COMPLIANCE CURRENT AND SET RESISTANCE

Conventions
- One filament of uniform cross-section A and fixed length d carries all the current. Its resistivity ρ is constant, so R = ρd/A.
- V > 0 is the voltage across the filament. During the set pulse the area grows as dA/dt = a exp(V/V₀), with constant a > 0 (area per time) and V₀ > 0.
- The source holds V = Vᵢ until the current reaches the compliance value Ic. That instant is t = 0. From then to the end of the pulse the current is Ic.
- Abbreviations: K = Ic ρ d, x = V/V₀, xᵢ = Vᵢ/V₀. ln is the natural logarithm.

PROBLEM 1. Feedback through the clamp
Find the equation of motion of V for t > 0. Does growth stop?

Solution
Ohm's law at constant current:
V = Ic R = Ic ρ d/A = K/A.
Differentiate with K constant:
dV/dt = −(K/A²) dA/dt.
Insert A = K/V and the growth law:
dV/dt = −(a V²/K) exp(V/V₀).
The sign is negative: a wider filament needs less voltage to carry Ic, and less voltage slows the growth.
The growth rate stays above a as long as V > 0, so growth slows but does not stop. The set resistance is therefore defined at a stated time, the end of the pulse.

PROBLEM 2. Time as an integral
Find the time at which the voltage has fallen from Vᵢ to V.

Solution
Put V = K/A into the growth law and separate:
a t = ∫ exp(−K/(V₀A′)) dA′, from A′ = K/Vᵢ to A′ = K/V.
Substitute s = K/(V₀A′), so that dA′ = −(K/V₀) ds/s². The limits become xᵢ and x. The minus sign reverses them:
a t = (K/V₀) ∫ exp(−s)/s² ds, from s = x to s = xᵢ.
Define
G(x) = ∫ exp(−s)/s² ds, from s = x to ∞.
Then
t = (K/(aV₀)) [G(x) − G(xᵢ)].   (1)
Units: K/V₀ is an area and a is an area per time, so the prefactor is a time.

PROBLEM 3. Late growth
Bound G(x) from both sides and obtain the late-time law.

Solution
Start from the derivative
d/ds[−exp(−s)/s²] = exp(−s)/s² + 2 exp(−s)/s³.
Integrate from x to ∞:
exp(−x)/x² = G(x) + 2 ∫ exp(−s)/s³ ds.
The last integral is positive, which gives the upper bound. In it 1/s ≤ 1/x, so it is smaller than G(x)/x, which gives the lower bound:
exp(−x)/(x(x + 2)) < G(x) < exp(−x)/x².   (2)
The ratio of the two bounds is x/(x + 2), which tends to 1 for x ≫ 1.

Now the starting term. By (2),
G(xᵢ)/G(x) < exp(−(xᵢ − x)) · x(x + 2)/xᵢ².
For xᵢ ≥ x + 1 the last factor is below 1, because (x + 1)² = x(x + 2) + 1. Hence
G(xᵢ)/G(x) < exp(−(xᵢ − x)).
The start is forgotten once the voltage has dropped by many V₀.

With V ≫ V₀ and Vᵢ − V ≫ V₀, equation (1) becomes
t ≈ K V₀ exp(−V/V₀)/(a V²).   (3)
One factor V₀ has moved to the numerator because 1/x² = V₀²/V².

PROBLEM 4. Voltage and resistance at the end of the pulse
The pulse ends at time t. Solve (3) for V and give R. On which side of the solution of (1) does the result lie?

Solution
Write Λ = K/(aV₀t). Equation (3) reads
x² exp(x) = Λ.
The left side rises from 0 without bound for x > 0, so there is one positive root. Take the square root and halve:
(x/2) exp(x/2) = √Λ/2.
With the principal Lambert function, defined for z > 0 by W(z) exp(W(z)) = z,
V = 2V₀ W(√Λ/2),
R = V/Ic = (2V₀/Ic) W(√Λ/2).   (4)
The logarithm of x² exp(x) = Λ gives the equivalent form
R = (V₀/Ic) [ln(Ic ρ d/(aV₀t)) − 2 ln(V/V₀)].   (5)

Side of the error: the full equation is 1/Λ = G(x) − G(xᵢ). Its right side is smaller than exp(−x)/x² by (2). So the full solution obeys x² exp(x) < Λ, and its x lies below the root used in (4). Equation (4) is an upper bound on the R that follows from (1).

PROBLEM 5. Scaling with compliance current
Keep t, a, V₀, ρ and d fixed. How does R from (4) depend on Ic?

Solution
Here Λ is proportional to Ic. Differentiate x + 2 ln x = ln Λ:
(1 + 2/x) dx = d ln Ic,
so d ln x/d ln Ic = 1/(x + 2).
Since R = V₀x/Ic,
d ln R/d ln Ic = −1 + 1/(x + 2) = −(x + 1)/(x + 2).   (6)
The exponent tends to −1 as x grows.

For two currents I₁ < I₂ the same relation gives
(x₂ − x₁) + 2 ln(x₂/x₁) = ln(I₂/I₁).
Both terms on the left are positive, so
0 < V₂ − V₁ < V₀ ln(I₂/I₁).   (7)
The voltage left on the cell rises at most logarithmically with the compliance current. The resistance V/Ic is thus inverse in Ic up to a logarithm.

Two consequences:
- Λ contains Ic and t as the ratio Ic/t. If the pulse time is scaled in proportion to Ic, V is unchanged and R is strictly proportional to 1/Ic.
- At fixed Ic, a pulse ten times longer lowers V by less than V₀ ln 10, provided that (3) holds at both times.

PROBLEM 6. A TiO₂ cell with 100 µA compliance
Treat a model TiO₂ cell with Ic = 100 µA and a clamped pulse time t = 100 ns. The filament parameters are assumed:
ρ = 10⁻⁵ Ω m
d = 10 nm
V₀ = 0.025 V
a = 0.01 nm²/s
Vᵢ = 0.75 V
Find the set resistance, test the late-growth result against (1), and compare compliance currents of 50 µA and 200 µA. The numbers are results of this model, not measured properties of TiO₂.

Solution
Step 1, constants.
K = Ic ρ d = 10 V nm²
Λ = K/(aV₀t) = 4.00 × 10¹¹

Step 2, voltage and resistance from (4).
x = 2W(√Λ/2) = 20.7
V = xV₀ = 0.516 V
R = V/Ic = 5.16 kΩ
The filament area is K/V = 19.4 nm², up from K/Vᵢ = 13.3 nm² at the onset of compliance.

Step 3, test against the full integral. The numerical root of 1/Λ = G(x) − G(xᵢ) is x = 20.6, which gives
R = 5.14 kΩ.
Equation (4) lies above this by 0.39 percent, on the side found in Problem 4. At this root the starting term has the share G(xᵢ)/G(x) = 3.9 × 10⁻⁵.

The late-growth law (4) starts above Vᵢ and merges with the full solution of (1) as the voltage falls. Both curves show V against the time t since the onset of compliance, on a logarithmic time axis, with Ic = 100 µA and the filament parameters above held fixed. The full solution first stays close to Vᵢ and then drops almost linearly with the logarithm of time.

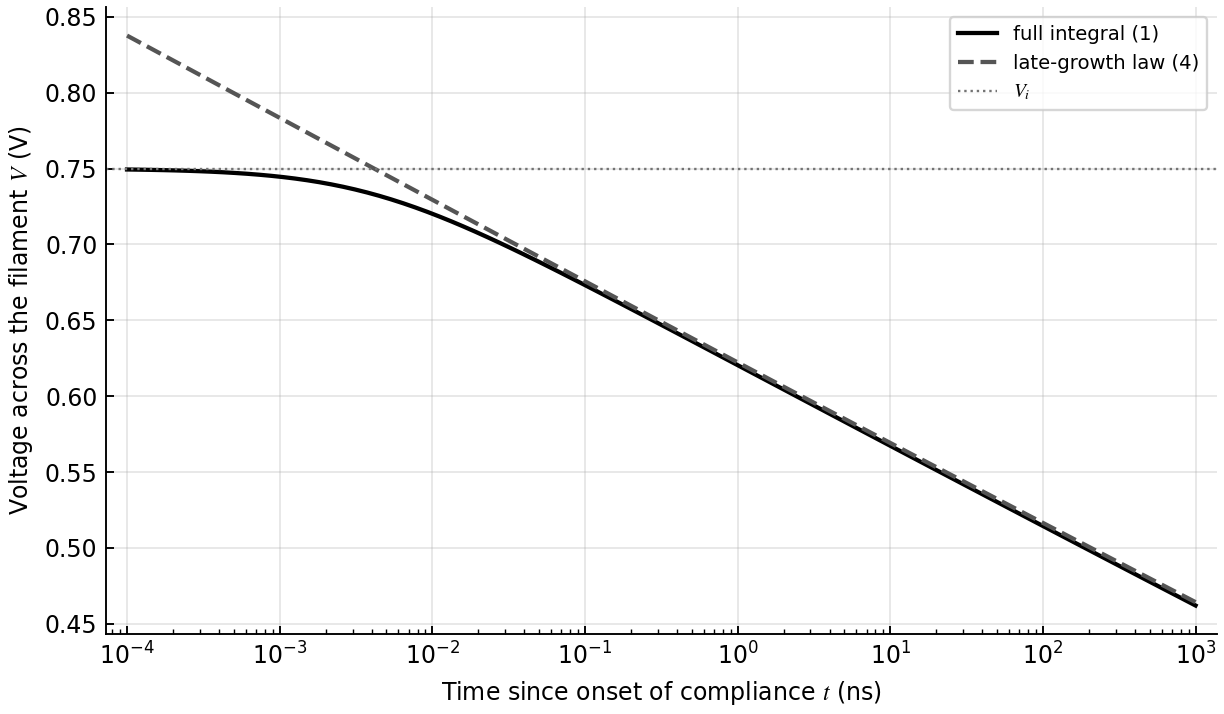

Step 4, other compliance currents. Use (4) with the same t, Vᵢ and filament parameters.
Ic = 50 µA: V = 0.501 V, R = 10.0 kΩ
Ic = 100 µA: V = 0.516 V, R = 5.16 kΩ
Ic = 200 µA: V = 0.532 V, R = 2.66 kΩ

From the first to the last line the current rises by a factor of 4.0. The voltage rises by 31.6 mV, below the bound V₀ ln(I₂/I₁) = 34.7 mV from (7). The resistance falls by a factor of 3.76.

Step 5, exponent. At Ic = 100 µA equation (6) gives
d ln R/d ln Ic = −0.956.
The slope between the outer two currents, ln(R₂/R₁)/ln(I₂/I₁), is −0.956.

Result: the model cell sets to R = 5.16 kΩ by the late-growth law. Around this point R follows 1/Ic, weakened by the slow logarithmic rise of V.